# Shortest mesa between punch-through and junction tunnelling

## Model and conventions

Under a stack of silicon nanosheets, a p-type mesa joins the n-type source to the n-type drain. Its acceptor density $N$, the stopper doping, has two tasks. The depletion layers of source and drain must not merge, and the peak field of the drain junction must stay below a ceiling $F_c$ that limits tunnelling. The first task sets a lower bound on $N$, the second an upper bound. Below a certain mesa length $L$ no doping meets both.

The premises are as follows.

- Both junctions are planar and abrupt, and $L$ is the distance between them. The field points along the mesa, and the gate and substrate add no charge to it.
- The acceptors are uniform and fully ionised, and depletion layers contain no mobile carriers.
- Source and drain are doped so heavily that the potential drops on the p side. This premise is relaxed below.
- The source is grounded together with the neutral mesa. The drain is at $V_d\ge 0$, so the source junction carries the built-in voltage $V_{bi}$ and the drain junction carries $U=V_{bi}+V_d$.
- $V_{bi}$ is held fixed while $N$ varies.

Fields are given as magnitudes, $q>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$.

The numerical setting has $F_c$ = 1 MV/cm and $V_d$ = 0.7 V at 300 K, with an assumed $V_{bi}$ = 1.0 V. For silicon, $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute).

## The two bounds and their product

In a depletion layer of width $w$ the field falls linearly from $qNw/\varepsilon$ at the junction to zero at the edge. Its integral is the voltage $V$ across the junction:

$$V=\int_0^w \frac{qN}{\varepsilon}(w-x)\,dx=\frac{qNw^2}{2\varepsilon}.$$

The widths at source and drain and the peak drain field are therefore

$$w_s=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad w_d=\sqrt{\frac{2\varepsilon U}{qN}},\qquad F=\sqrt{\frac{2qNU}{\varepsilon}}.$$

The condition $w_s+w_d<L$ gives the lower bound on the doping, and $F<F_c$ gives the upper one:

$$N_{\min}=\frac{2\varepsilon\left(\sqrt{V_{bi}}+\sqrt U\right)^2}{qL^2}<N<N_*=\frac{\varepsilon F_c^2}{2qU}.$$

The widths scale as $N^{-1/2}$ and the field as $N^{1/2}$, so their product does not depend on doping:

$$F\,(w_s+w_d)=2\sqrt U\left(\sqrt{V_{bi}}+\sqrt U\right).$$

If both conditions hold, this product is smaller than $F_cL$. Conversely, if $F_cL$ exceeds the product, then $N_{\min}<N_*$ and an interval of dopings is open. A doping window thus exists if and only if

$$L>L_0=\frac{2\sqrt{V_{bi}+V_d}\left(\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right)}{F_c}.$$

In the setting, $L_0$ = 60.1 nm. At this length the window shrinks to the doping $N_*$ = 1.90 × 10¹⁸ cm⁻³. The source layer then takes 26.1 nm and the drain layer 34 nm.

The acceptor density $N$ at each of the two bounds is plotted against the mesa length for silicon with $F_c$ = 1 MV/cm, $V_d$ = 0.7 V and $V_{bi}$ = 1.0 V. The lower bound $N_{\min}$ falls with increasing $L$ and meets the constant upper bound $N_*$ at $L_0$. To the right of this point, the permitted dopings lie between the two curves.

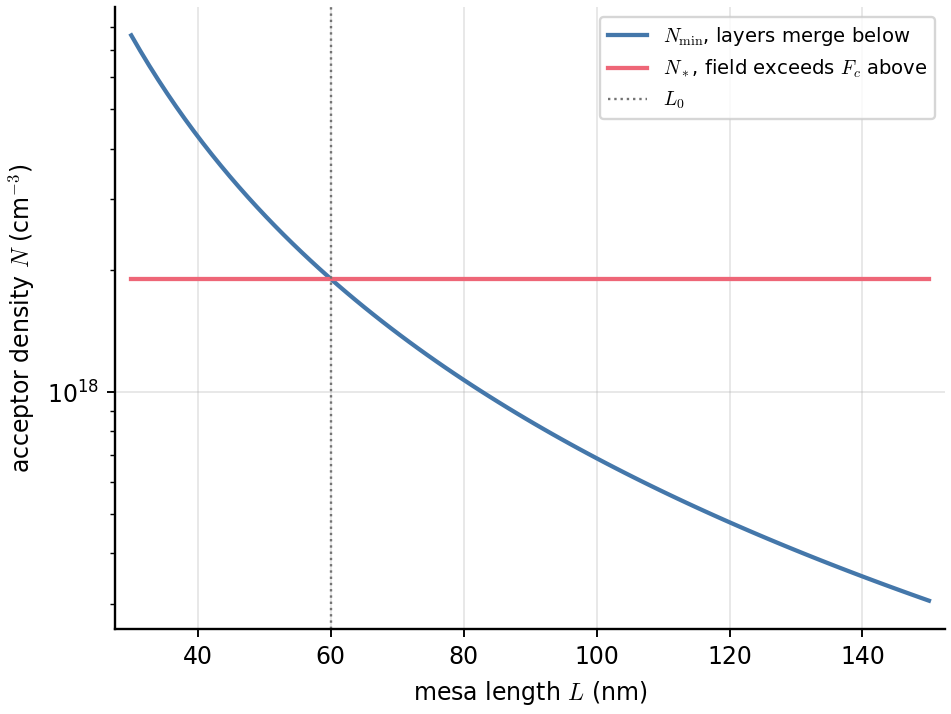

## Dimensional analysis

The electrostatic problem contains $L$, $F_c$, $V_{bi}$, $V_d$, $\varepsilon$ and the charge density $qN$. Length, voltage and charge serve as independent dimensions, which leaves three dimensionless groups:

$$\lambda=\frac{LF_c}{V_{bi}},\qquad v=\frac{V_d}{V_{bi}},\qquad n=\frac{qNV_{bi}}{\varepsilon F_c^2}.$$

With $s=\sqrt{1+v}$ the window reads

$$\frac{2(1+s)^2}{\lambda^2}<n<\frac{1}{2s^2}.$$

Once $N$ has been eliminated, $\varepsilon$ is the one remaining quantity that contains the dimension of charge. It cannot enter a relation among the others, so the threshold has the form $\lambda=\Lambda(v)$. The calculation supplies the function:

$$L_0=\frac{V_{bi}}{F_c}\,\Lambda(v),\qquad \Lambda(v)=2s(1+s)=2(1+v)+2\sqrt{1+v}.$$

The permittivity sets the doping $N_*$ at which the shortest mesa works, but not its length. Scaling both voltages by a common factor scales $L_0$ by the same factor. Scaling $F_c$ at fixed voltages changes $L_0$ as $1/F_c$ and $N_*$ as $F_c^2$.

## Small and large drain voltage

For $v\ll1$, the expansion $\sqrt{1+v}=1+v/2-v^2/8+\dots$ gives

$$\Lambda=4+3v-\frac{v^2}{4}+\dots,\qquad L_0\simeq\frac{4V_{bi}+3V_d}{F_c}.$$

The built-in voltage alone therefore demands a length $4V_{bi}/F_c$, which is 40 nm here. Of the coefficient 3, two units come from the drain layer. The third comes from the source layer, which widens because a larger $U$ lowers the permitted doping.

For $v\gg1$, $\sqrt{1+v}=\sqrt v+1/(2\sqrt v)+\dots$ and

$$\Lambda=2v+2\sqrt v+2+\frac{1}{\sqrt v}+\dots,\qquad L_0\simeq\frac{2V_d+2\sqrt{V_dV_{bi}}}{F_c}.$$

The leading term is the base of a triangular field profile with height $F_c$ and area $V_d$. The leading correction is the source layer. Its relative size falls as $v^{-1/2}$, so this limit is approached slowly.

The cost of drain voltage follows by differentiation:

$$\frac{\partial L_0}{\partial V_d}=\frac{1}{F_c}\left(2+\frac1s\right).$$

It falls from $3/F_c$ at small $V_d$ towards $2/F_c$ at large $V_d$. In the setting it is 27.7 nm per volt.

### Where the crossover lies

The local exponent $p=d\ln\Lambda/d\ln v$ measures which regime applies. Since $d\Lambda/dv=2+1/s$ and $v=s^2-1$,

$$p=\frac{(s^2-1)(2s+1)}{2s^2(1+s)}=1-\frac{1}{2s}-\frac{1}{2s^2}.$$

It rises monotonically from 0 to 1. Setting $p=1/2$ gives $s^2-s-1=0$, whose positive root is $s=(1+\sqrt5)/2$. Because $v=s^2-1$ and $s^2=s+1$, the crossover voltage ratio is the same number:

$$v_\times=\frac{1+\sqrt5}{2},\qquad \Lambda(v_\times)=2v_\times^3.$$

For the assumed built-in voltage the crossover lies at $V_d$ = 1.62 V. The setting is on the low-voltage side, with $p$ = 0.322.

The following table compares $\Lambda$ with the two expansions, cut off as shown in the headings.

| $v$ | $\Lambda(v)$ | $4+3v$ | $2v+2\sqrt v+2$ | $p$ |
|---|---|---|---|---|
| 0.1 | 4.298 | 4.300 | 2.832 | 0.0687 |
| 0.700 | 6.008 | 6.100 | 5.073 | 0.322 |
| 1.62 | 8.472 | 8.854 | 7.780 | 0.500 |
| 100 | 222.1 | 304.0 | 222.0 | 0.945 |

The doping at threshold has its own two regimes. From $N_*=\varepsilon F_c^2/[2qV_{bi}(1+v)]$,

$$N_*\simeq\frac{\varepsilon F_c^2}{2qV_{bi}}(1-v)\quad(v\ll1),\qquad N_*\simeq\frac{\varepsilon F_c^2}{2qV_d}\left(1-\frac1v\right)\quad(v\gg1).$$

Its leading terms meet at $v=1$.

## Small and large built-in voltage

At fixed $V_d$, a large $V_{bi}$ means small $v$ and a small $V_{bi}$ means large $v$. Since $L_0F_c=V_{bi}\Lambda(V_d/V_{bi})$, the local exponent with respect to $V_{bi}$ is $1-p$, and the crossover is again at $V_d=v_\times V_{bi}$. The derivative is

$$\frac{\partial L_0}{\partial V_{bi}}=\frac{1}{F_c}\left[2+\frac{2V_{bi}+V_d}{\sqrt{V_{bi}(V_{bi}+V_d)}}\right].$$

For $V_{bi}\gg V_d$ it tends to $4/F_c$. For $V_{bi}\ll V_d$ it grows as $\sqrt{V_d/V_{bi}}/F_c$, because the source layer varies as the square root of a small voltage. In the setting, to first order, an increase of $V_{bi}$ by 50 mV lengthens the shortest mesa by 2.04 nm.

## Mesa length: width of the window and highest drain voltage

Dividing the two bounds on doping gives

$$\frac{N_*}{N_{\min}}=\left(\frac{L}{L_0}\right)^2.$$

Just above threshold, with $L=L_0(1+\eta)$ and $\eta\ll1$, the logarithmic width of the window is $2\ln(1+\eta)=2\eta-\eta^2+\dots$. For $L\gg L_0$ the ratio of the bounds grows quadratically. The window spans one decade at $L=\sqrt{10}\,L_0$, which is 190 nm here.

A doping at the geometric mean $N_m=\sqrt{N_{\min}N_*}$ shares the margin equally. The field scales as $N^{1/2}$ and the widths as $N^{-1/2}$, so

$$\frac{F}{F_c}=\frac{w_s+w_d}{L}=\sqrt{\frac{L_0}{L}}.$$

For a mesa of 80 nm the window runs from 1.07 × 10¹⁸ to 1.90 × 10¹⁸ cm⁻³. At the mean doping 1.43 × 10¹⁸ cm⁻³ the peak field is 0.867 MV/cm, and a neutral strip of 10.7 nm separates the depletion layers.

A mesa shorter than $L_0$ needs a lower drain voltage. Solving $2s^2+2s=\lambda$ for the positive root gives the voltage at which its window closes:

$$\frac{V_{\max}}{V_{bi}}=\frac{\lambda}{2}-1-s,\qquad s=\frac{\sqrt{1+2\lambda}-1}{2},\qquad \lambda\ge4.$$

For $\lambda<4$ no window exists at any $V_d\ge0$. Near this limit and far above it,

$$\frac{V_{\max}}{V_{bi}}=\frac{\lambda-4}{3}+\frac{(\lambda-4)^2}{108}+\dots,\qquad \frac{V_{\max}}{V_{bi}}=\frac\lambda2-\sqrt{\frac\lambda2}-\frac12+\dots$$

A mesa of 50 nm has $\lambda$ = 5 and admits drain voltages below 0.342 V.

## Field ceiling and finite source and drain doping

With a finite donor density $N_d$ in source and drain, part of each voltage drops on the n side. Charge balance requires $Nx_p=N_dx_n$ for the widths $x_p$ and $x_n$ on the two sides. The voltage is $V=q(Nx_p^2+N_dx_n^2)/(2\varepsilon)$, hence

$$x_p(V)=\sqrt{\frac{2\varepsilon V}{qN}\,\frac{N_d}{N+N_d}},\qquad F^2=\frac{2qU}{\varepsilon}\,\frac{NN_d}{N+N_d}.$$

The field reaches $F_c$ when $NN_d/(N+N_d)=N_*$. With $\nu=N_*/N_d<1$ this gives $N=N_*/(1-\nu)$ and $N_d/(N+N_d)=1-\nu$. The depletion widths inside the mesa then add up to

$$L_{\min}=L_0(1-\nu)=L_0\left(1-\frac{F_c^2}{F_s^2}\right),\qquad F_s=\sqrt{\frac{2qUN_d}{\varepsilon}}.$$

Since $x_p$ decreases and $F$ increases with $N$, a window exists precisely for $L>L_{\min}$.

The permittivity has returned, because $N_d$ supplies a second charge density. The regimes of $F_c$ and $N_d$ follow from the one ratio $\nu$:

- For $F_c\ll F_s$, equivalently $N_d\gg N_*$, the length varies as $1/F_c$ with the relative correction $-F_c^2/F_s^2$.
- For $F_c\to F_s$ from below, $L_{\min}\to2L_0(1-F_c/F_s)$, which vanishes linearly.
- For $F_c\ge F_s$ the field stays below the ceiling at every finite $N$. Merger can then be prevented at any $L$ by more doping, and this model has no minimum length.

The crossover lies at $N_d=N_*$. For an assumed $N_d$ = 10²⁰ cm⁻³, $F_s$ = 7.25 MV/cm and $\nu$ = 0.0190. The minimum length changes from 60.08 to 58.93 nm.

## From field ceiling to tunnelling exponent

The link between $F_c$ and leakage can be made explicit in a one-band WKB model with the one-sided junction. An electron at the conduction-band edge of the drain faces a barrier of height $u=q\phi$ inside the mesa, where $\phi$ is the voltage drop counted from the junction. The elastic path ends where the valence-band edge reaches the electron's energy, at $u=E_g$. It exists if $qU>E_g$. With decay constant $\kappa=\sqrt{2mu}/\hbar$ and $dx=du/(qF)$, the exponent obeys

$$2\int\kappa\,dx=\frac{2}{\hbar q}\int_0^{E_g}\frac{\sqrt{2mu}}{F(u)}\,du\ \ge\ S=\frac{F_t}{F_c},\qquad F_t=\frac{4\sqrt{2m}\,E_g^{3/2}}{3\hbar q},$$

because $F(u)\le F_c$. A field ceiling therefore bounds the WKB factor by $e^{-S}$. Electrons of higher energy cross the gap deeper in the mesa, where the field is lower, so their exponents are larger still.

At the ceiling, $F(u)=F_c\sqrt{1-u/(qU)}$. With $g=E_g/(qU)$ and $z=u/E_g$ the exponent becomes $C(g)S$, where

$$C(g)=\frac32\int_0^1\sqrt{\frac{z}{1-gz}}\,dz.$$

For $g\ll1$ this is $1+3g/10+\dots$, the limit of a uniform field. At $g\to1$ the substitution $z=\sin^2\theta$ gives $C=3\pi/4$. The bound $S$ thus has the correct scaling with $F_c$, and the decline of the field along the path adds a factor between 1 and $3\pi/4$.

With $E_g$ = 1.12 eV (compiled value, Wing 2021) and an assumed tunnelling mass of 0.2 electron masses, the model gives $S$ = 36.2 and $C$ = 1.33. The path opens at $V_d=E_g/q-V_{bi}$, which is 0.120 V here. Below that voltage, $L_0$ expresses an imposed field ceiling and not a limit on this elastic path.

Above the opening voltage, inserting $F_c=F_t/S$ turns the length into a function of the demanded lower bound $S$ on the exponent:

$$L_0=\frac{V_{bi}\Lambda(v)}{F_t}\,S.$$

The length is linear in $S$ and therefore logarithmic in the permitted WKB factor. Lowering the bound $e^{-S}$ tenfold adds $\ln10$ to $S$ and lengthens the shortest mesa by 3.82 nm. At fixed $S$ and fixed voltages, $L_0$ varies as $m^{-1/2}E_g^{-3/2}$.